**Beside the wave equation.** Set $\hbar=c=1$. A spinless particle of mass $m$ obeys $[(E-V)^2+\nabla^2-m^2]\psi=0$. The fixed potential, the time component of a four-vector, is $V=-V_0<0$ for $r<a$ and zero outside. For s levels, $u=r\psi$ is $\sin qr$ inside and proportional to $e^{-\kappa r}$ outside, with $q^2=(E+V_0)^2-m^2$ and $\kappa=\sqrt{m^2-E^2}$. Continuity of $u'/u$ gives $q\cot qa=-\kappa$.

**Count the parameters.** Measuring energies in units of $1/a$ leaves two: $\mu=ma$ and $v=V_0a$. With $\varepsilon=Ea$, $x=qa$, $k=\kappa a$,

$$k=-x\cot x,\qquad \varepsilon^2+k^2=\mu^2,\qquad v=w-\varepsilon,\qquad w=\sqrt{\mu^2+x^2}.$$

On the lowest branch, $x_0\le x<\pi$ with $x_0=\pi/2$, depth is a single-valued function of energy. Differentiation gives

$$x\frac{dx}{dk}=\frac kg,\qquad g=k+(1+k)\cot^2x,$$

so $x=x_0+k/x_0-k^2/x_0^3+O(k^3)$.

**At the thresholds.** Putting $k=0$ gives $E=\pm m$ at depths $V_\pm=w_0/a\mp m$, where $w_0=\sqrt{\mu^2+x_0^2}$. Nearby,

$$v-aV_\pm=\frac{k}{w_0}+\frac{k^2}{2}\left(\pm\frac1\mu-\frac1{x_0^2w_0}-\frac1{w_0^3}\right)+O(k^3).$$

Both levels therefore appear as the well deepens, with $m-|E|$ initially quadratic in the excess depth. The first threshold crosses over around $\mu=x_0$, from $aV_+\simeq x_0-\mu$ at small $\mu$ to $aV_+\simeq(x_0^2/2\mu)(1-x_0^2/4\mu^2)$ at large $\mu$.

**Why "antiparticle"?** Call a level particle or antiparticle according as its charge norm $N$ is positive or negative. Integration and differentiation give

$$N=\int_0^\infty(E-V)u^2\,dr=\frac{\sin^2x}{2k}(wg+\varepsilon),\qquad \frac{dv}{d\varepsilon}=-\frac{wg+\varepsilon}{wg}.$$

The level leaving $-m$ starts with $g=0$, so it has $N<0$ and rises with depth, while the particle level falls.

**Why they meet once.** For $\varepsilon\ge0$, $N$ is positive. For $\varepsilon<0$, $wg$ grows from zero with $k$ while $|\varepsilon|$ falls to zero. Hence $N$ and $dv/d\varepsilon$ share a single zero, at energy $E_c$ and depth $V_c$. There

$$v''=\frac{d^2v}{d\varepsilon^2}=-\frac1{|\varepsilon|}-\frac1k\frac{d(wg)}{dk}<0.$$

Inverting the parabola,

$$E\simeq E_c\pm\sqrt{C(V_c-V_0)},\qquad C=\frac{2}{a|v''|}.$$

The levels coexist over a window $\Delta=V_c-V_-$, then become a complex-conjugate pair: the Schiff–Snyder–Weinberg effect.

**Narrow wells, $\mu\ll1$.** Here

$$v=x_0-\varepsilon+\frac{k}{x_0}+\frac{\mu^2}{2x_0}-\frac{k^2}{x_0^3}+O(\mu^3).$$

On the circle $\varepsilon^2+k^2=\mu^2$, the linear part peaks at $k=\mu/\sigma$, with $\sigma=\sqrt{1+x_0^2}$. The quadratic terms shift the peak to $k/|\varepsilon|\simeq1/x_0-2k/x_0^3$, giving

$$\frac\Delta m\simeq\frac\sigma{x_0}-1-\frac{\mu}{x_0^3\sigma^2},\qquad \frac{E_c}m\simeq-\frac{x_0}\sigma-\frac{2\mu}{x_0\sigma^4}.$$

As $a\to0$, the depth $V_c$ diverges, but $\Delta/m$ tends to 0.185 and $E_c/m$ to −0.844.

**Wide wells, $\mu\gg1$.** At the meeting, $k<g=|\varepsilon|/w<1$, so we may expand at bounded $k$:

$$v=2\mu+\frac{x^2-k^2}{2\mu}-\frac{x^4+k^4}{8\mu^3}+O(\mu^{-5}).$$

The second term peaks where $g=1$, at $x_*$ = 1.937 and $k_*$ = 0.743. Evaluating the third there yields

$$\frac\Delta m\simeq\frac A{\mu^2}-\frac B{\mu^4},\qquad \frac{E_c}m\simeq-1+\frac{k_*^2}{2\mu^2},$$

with $A=(x_*^2-k_*^2-x_0^2)/2$ = 0.366 and $B=(x_*^4+k_*^4-x_0^4)/8$ = 1.04. The leading narrow and wide forms of $\Delta$ cross at $\mu_\times=\sqrt{A/(\sigma/x_0-1)}$ = 1.41.

A broad bend around $\mu_\times$ joins the narrow-well plateau, $\Delta/m\simeq$ 0.185, to the $1/\mu^2$ fall of wide wells. The plot compares the full window on the lowest branch, found by solving $wg=-\varepsilon$ at each $\mu$, with the leading form on either side of $\mu_\times$. Both forms overestimate the window, most strongly where they cross.

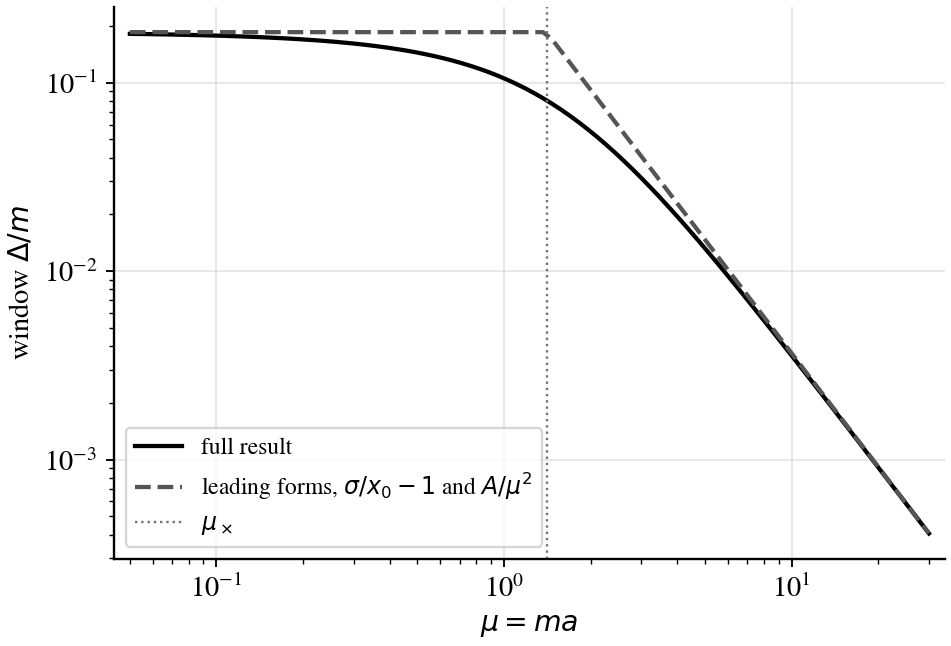

**Deep wells.** The $n$th branch repeats the meeting, with $x_0$ replaced by $x_n=(n-\tfrac12)\pi$. For $n\to\infty$ at fixed $\mu$, maximising $-\varepsilon+k/w_0$ gives shrinking windows:

$$\frac\Delta m\simeq\sqrt{1+w_0^{-2}}-1\simeq\frac1{2x_n^2}\left(1-\frac{\mu^2+1/4}{x_n^2}\right).$$

**Numbers.** Take a model kaon with an assumed mass of 500 MeV and $a$ = 2 fm. Then $\mu$ = 5.07, on the wide side of the crossover radius $\mu_\times/m$ = 0.555 fm. Solving $wg=-\varepsilon$ on the lowest branch, the model gives:

| Quantity | Value in MeV |
|---|---|
| Particle threshold $V_+$ | 23.5 |
| Antiparticle threshold $V_-$ | 1023.5 |
| Meeting depth $V_c$ | 1029.9 |
| Meeting energy $E_c$ | -495.2 |
| Splitting coefficient $C$ | 14.7 |
| Window $\Delta$ | 6.43 |
| $\Delta$, leading wide-well term | 7.13 |
| $\Delta$, both wide-well terms | 6.35 |